# Gain-cell retention with drain-induced barrier lowering: which way, and how far, does it move when one parameter changes?

## Question

I am modelling a gain cell that stores a "1" as a voltage $V$ on a node of capacitance $C$. The node drives the gate of the read transistor and discharges through the switched-off write transistor. This is an n-channel FinFET with a coefficient of drain-induced barrier lowering (DIBL) $\lambda$ = 0.03, at 25 °C. With $n$ the subthreshold slope factor, I write the leakage as $I=I_0e^{aV}$, where $a=\lambda/(nkT/q)$. The time to fall from the written level $V_0$ to the lowest readable level $V_1$ is then

$$t=\frac{C}{aI_0}\left(e^{-aV_1}-e^{-aV_0}\right).\tag{1}$$

For my model cell I assume $C$ = 0.2 fF, $n$ = 1.1, $V_0$ = 0.7 V and $V_1$ = 0.3 V. Can one predict the sign and size of the change in $t$ if I

- write a higher level, or read down to a lower one, by $\delta$ = 0.1 V,
- double the capacitance,
- shift the write word line or the write bit line by $\delta$ during the hold,
- double $\lambda$,
- raise $n$ to an assumed 1.2,
- heat the cell to 85 °C?

Two things puzzle me. Why does (1) stay finite when $V_0$ grows without limit? And heating lowers $a$, which lengthens $t$ at fixed $I_0$: does a hot cell hold its charge longer?

## Answer

At fixed $C$, $V_0$ and $V_1$, the response follows from asking how much the current changes at the voltages where the node spends its time. Since $I_0$ depends on several of your parameters, we first need to write it out.

### The model

Take $C$ constant and let the subthreshold channel current of the write transistor be the sole discharge path. Its gate is at the word-line voltage $V_W$, its source at the bit-line voltage $V_B<V_1$, and its drain at $V$. Let its threshold be $V_T-\lambda(V-V_B)$, with $\lambda>0$ and $n$ independent of the voltages. With $\phi=kT/q$, the leakage law is

$$I(V)=I_s\,e^{-U(V)/(n\phi)},\qquad U(V)=V_T-V_W+(1+\lambda)V_B-\lambda V.\tag{2}$$

Here $U$ is the threshold minus the gate–source voltage. The subthreshold premise is $U>0$, and it is met in every case calculated below. Equation (2) has your form, with

$$a=\frac{\lambda}{n\phi},\qquad I_0=I_s\exp\left[-\frac{V_T-V_W+(1+\lambda)V_B}{n\phi}\right].\tag{3}$$

I assume $V_T$ = 0.4 V and $I_s$ = 100 nA at 25 °C, and start from $V_W=V_B=0$. I also assume that $I_s\propto T^2$, and that $I_s$, $V_T$, $\lambda$, $n$, $C$, $V_0$ and $V_1$ otherwise keep their values unless a change is named. All the numbers below belong to this model cell.

### The retention time and its ceiling

Charge conservation gives $C\,dV/d\tau=-I(V)$, with $\tau$ the running time. The node therefore takes a time $C\,dV/I(V)$ to cross a slice $dV$. With $\Delta=V_0-V_1$ and $x=a\Delta$,

$$t=\int_{V_1}^{V_0}\frac{C\,dV}{I(V)}=t_\infty\left(1-e^{-x}\right),\qquad t_\infty=\frac{Ce^{-aV_1}}{aI_0}=\frac{C}{aI(V_1)}.\tag{4}$$

This is (1), and it shows that $t<t_\infty$ however high the written level, as long as the exponential law holds over the whole interval. The reason is that each further slice of height $1/a$ is crossed $e$ times faster than the one below it. The crossing times form a convergent geometric series. For $\lambda\to0$ the ceiling recedes to infinity and (4) becomes the constant-current result $C\Delta/I_0$.

The starting cell has $1/a$ = 0.942 V, $I_0$ = 0.0713 pA and $x$ = 0.425. Hence $t$ = 0.665 ms and $t_\infty$ = 1.92 ms.

Equation (2) omits the factor $1-e^{-(V-V_B)/\phi}$ that makes a channel current vanish at zero drain–source voltage. Restoring it multiplies the integrand of (4) by at most $1/(1-e^{-(V_1-V_B)/\phi})$. That lengthens $t$ by less than 0.042 % in every case below.

### A rule for predicting the response

Let a prime mark the changed cell, and let $R=t'/t$. Define the time average over the original discharge,

$$\langle f\rangle=\frac1t\int_{V_1}^{V_0}f(V)\,\frac{C\,dV}{I(V)}.$$

Its weight is proportional to $e^{-aV}$, and integration by parts gives the mean node voltage

$$\bar V=\langle V\rangle=V_1+\frac1a-\frac{\Delta}{e^{x}-1}.\tag{5}$$

Here $\bar V$ = 0.486 V. It lies below the middle of the window because the node lingers where the current is small.

Now change the transistor or its bias at fixed $C$, $V_0$ and $V_1$. From (4), $R=\langle I/I'\rangle$. Both $\ln I$ and $\ln I'$ are linear in $V$, so

$$R=R_{\rm est}\left\langle e^{-(a'-a)(V-\bar V)}\right\rangle,\qquad R_{\rm est}=\frac{I(\bar V)}{I'(\bar V)}.\tag{6}$$

The variable $V-\bar V$ has zero mean and is confined to an interval of width $\Delta$. Jensen's inequality and Hoeffding's lemma then bound the remaining average from below and above:

$$1\le \frac{R}{R_{\rm est}}\le \exp\left[\frac{(a'-a)^2\Delta^2}{8}\right].\tag{7}$$

The rule is thus to **compare the two currents at the single voltage $\bar V$**. Among your changes, doubling $\lambda$ moves $a$ the most, and there (7) lets $R$ exceed the estimate by at most 2.3 %.

### 1. A higher written level or a lower read level

*Reasoning.* These changes move the limits of the integral, so we count the added slice directly. Both lengthen $t$, and at constant current both would add $\delta/\Delta$ = 25 %. A slice added at the top is crossed at a larger current than any in the old window, so it must add less than that. A slice added at the bottom must add more. Estimating the extra times as $C\delta/I(V_0)$ and $C\delta/I(V_1)$ gives

$$R_{\rm est}^{\rm top}=1+\frac{a\delta}{e^x-1},\qquad R_{\rm est}^{\rm bottom}=1+\frac{a\delta}{1-e^{-x}},$$

or gains of 20.1 % and 30.7 %.

*Calculation.* Equation (1) gives

$$R^{\rm top}=1+\frac{1-e^{-a\delta}}{e^x-1},\qquad R^{\rm bottom}=1+\frac{e^{a\delta}-1}{1-e^{-x}},$$

or gains of 19.0 % and 32.4 %. The first estimate is high and the second low, because the current goes on rising above $V_0$ and falling below $V_1$. The gain at the bottom is $e^{a(\Delta+\delta)}$ = 1.70 times the gain at the top.

No increase of $V_0$ can multiply $t$ by more than $1/(1-e^{-x})$ = 2.89. Reaching nine tenths of the ceiling would take $V_0=V_1+(\ln10)/a$ = 2.47 V.

### 2. Twice the capacitance

*Reasoning.* Every slice holds twice the charge and is drained by the same current, so it takes twice as long to cross.

*Calculation.* Both $t$ and $t_\infty$ in (4) are proportional to $C$. Thus $R=2$ and $t'$ = 1.33 ms.

### 3. A lower word line or a higher bit line

*Reasoning.* Setting $V_W=-\delta$ raises $U$ by $\delta$ at every node voltage, so $t$ grows. Setting $V_B=+\delta$ lowers the gate–source voltage by the same amount. It also lowers the drain–source voltage by $\delta$, which removes $\lambda\delta$ of barrier lowering. The bit line must therefore have the larger effect.

*Calculation.* Neither change alters $a$, so the two bounds in (7) coincide and $R=R_{\rm est}$:

$$R^{W}=e^{\delta/(n\phi)},\qquad R^{B}=e^{(1+\lambda)\delta/(n\phi)}.$$

The factors are 34.41 and 38.26. Their ratio, $e^{a\delta}$ = 1.112, is the contribution of DIBL.

### 4. Twice the DIBL coefficient

The sign here depends on what is held fixed.

*Reasoning at fixed $V_T$.* With $V_B=0$, $I_0$ is unchanged and $a$ doubles. The current rises by $e^{aV}$ throughout the window, so retention shortens. The rule predicts $R_{\rm est}=e^{-a\bar V}$ = 0.5970.

*Calculation.* Putting $2a$ into (1) and factoring the difference of squares gives

$$R=\frac{e^{-2aV_1}-e^{-2aV_0}}{2\left(e^{-aV_1}-e^{-aV_0}\right)}=\frac{e^{-aV_1}+e^{-aV_0}}{2},$$

which is 0.6015.

*Reasoning at fixed off-current.* Suppose instead that the two transistors have the same leakage at the written level. The one with twice the DIBL then needs a $V_T$ higher by $\lambda V_0$, with $\lambda$ the original value. Its current starts out equal and falls faster as the node discharges, so retention lengthens. The rule predicts $R_{\rm est}=e^{a(V_0-\bar V)}$ = 1.255.

*Calculation.* The higher threshold multiplies the previous $R$ by $e^{aV_0}$, giving $R=(1+e^x)/2$ = 1.264. The ceiling is multiplied by $e^x/2$ = 0.7645. Because $x<\ln2$ in this cell, the ceiling falls while the retention time rises.

The plot below follows (1) far beyond the actual written level, at fixed $V_1$ = 0.3 V, for the starting cell and for twice the DIBL, with $V_T$ either unchanged or raised to 0.421 V to match the currents at 0.7 V. The starting cell levels off toward $t_\infty$ = 1.92 ms, while the cell with twice the DIBL and the same $V_T$ stays below it and approaches 0.699 ms. The cell with the higher $V_T$ holds its charge longest at low written levels, but the starting cell overtakes it as it nears its own ceiling of 1.47 ms.

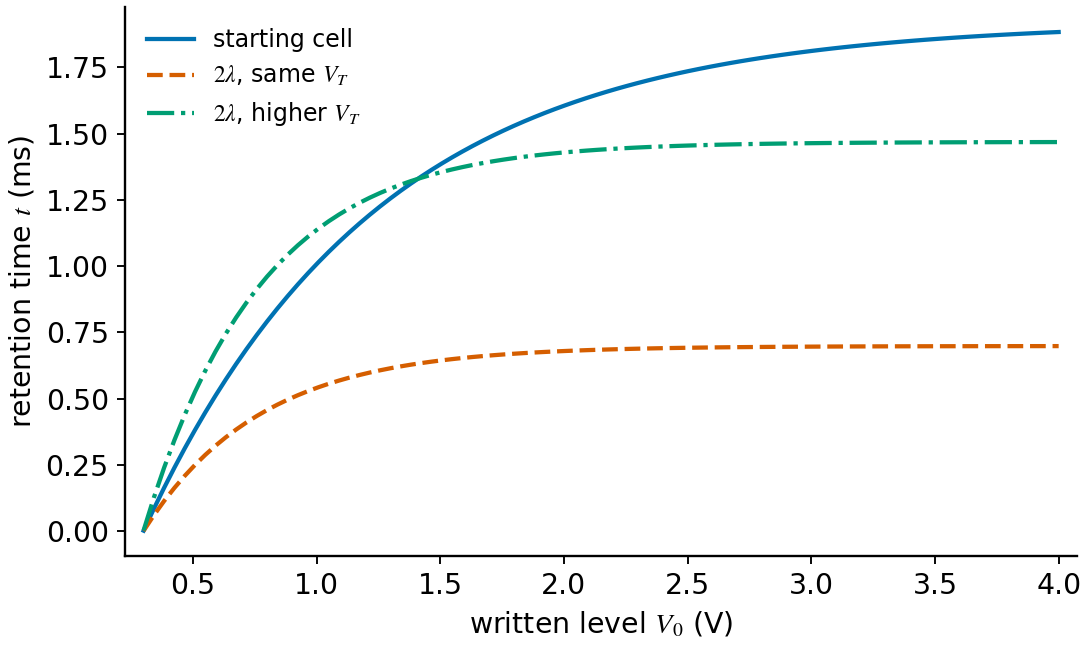

More generally, hold the current fixed at a reference voltage $V_{\rm ref}$. Then $\partial\ln I/\partial\lambda=(V-V_{\rm ref})/(n\phi)$, and taking minus its time average gives

$$\frac{\partial\ln t}{\partial\lambda}=\frac{V_{\rm ref}-\bar V}{n\phi}.$$

A small increase of DIBL lengthens retention if the currents are matched above $\bar V$, and shortens it if they are matched below.

### 5. A larger slope factor

*Reasoning.* A larger $n$ lowers $a$, but in (2) it divides the whole of $U$. Since $U>0$, the current rises at every voltage and $t$ falls. With $\bar U=U(\bar V)$ = 0.385 V, the sensitivity is $\partial\ln t/\partial\ln n=-\bar U/(n\phi)$, whose magnitude is 13.6. For the finite step,

$$R_{\rm est}=\exp\left[-\frac{\bar U}{n\phi}\left(1-\frac{n}{n'}\right)\right],$$

which is 0.3210.

*Calculation.* By (3), $I_0$ grows by a factor of 3.253. The smaller $a$, taken by itself in (1), multiplies $t$ by 1.044. The quotient of the two is $R$ = 0.3210.

### 6. A higher temperature

*Reasoning.* Heating raises both $\phi$ and $I_s$, and with $U>0$ each of these raises the current at every voltage. The hot cell therefore holds its charge for a shorter time. The rule gives

$$R_{\rm est}=\left(\frac{T}{T'}\right)^2\exp\left[-\frac{\bar U}{n\phi}\left(1-\frac{T}{T'}\right)\right],$$

with absolute temperatures, which is 0.07055.

*Calculation.* The effect you noticed is there: the smaller $a$ multiplies $t$ by 1.090. But $I_0$ grows by a factor of 15.45, so $R$ = 0.07057.

Averaging the derivative of $-\ln I$ over the discharge gives the local activation energy of the retention time,

$$E_a=\frac{d\ln t}{d(1/kT)}=\frac{q\,(V_T-\lambda\bar V)}{n}+2kT.$$

At 25 °C it is 0.402 eV, which is 13.3 meV below its value without DIBL. By the word-line result of section 3, the hot cell regains the original retention time if its word line is lowered by $n\phi'\ln(1/R)$ = 90.0 mV.

### The changes side by side

Each row starts from the cell with $t$ = 0.665 ms. The last three columns come from (3) and (4).

| Change | Predicted $R$ | Calculated $R$ | $t'$ (ms) | $t_\infty'/t_\infty$ |
|---|---|---|---|---|
| $V_0$ up by $\delta$ | 1.201 | 1.190 | 0.791 | 1 |
| $V_1$ down by $\delta$ | 1.307 | 1.324 | 0.880 | 1.112 |
| $C$ doubled | 2 | 2 | 1.33 | 2 |
| $V_W$ down by $\delta$ | 34.41 | 34.41 | 22.9 | 34.41 |
| $V_B$ up by $\delta$ | 38.26 | 38.26 | 25.4 | 38.26 |
| $\lambda$ doubled, $V_T$ fixed | 0.5970 | 0.6015 | 0.400 | 0.3636 |
| $\lambda$ doubled, $I(V_0)$ fixed | 1.255 | 1.264 | 0.840 | 0.7645 |
| $n$ raised to 1.2 | 0.3210 | 0.3210 | 0.213 | 0.3444 |
| Heated to 85 °C | 0.07055 | 0.07057 | 0.0469 | 0.08200 |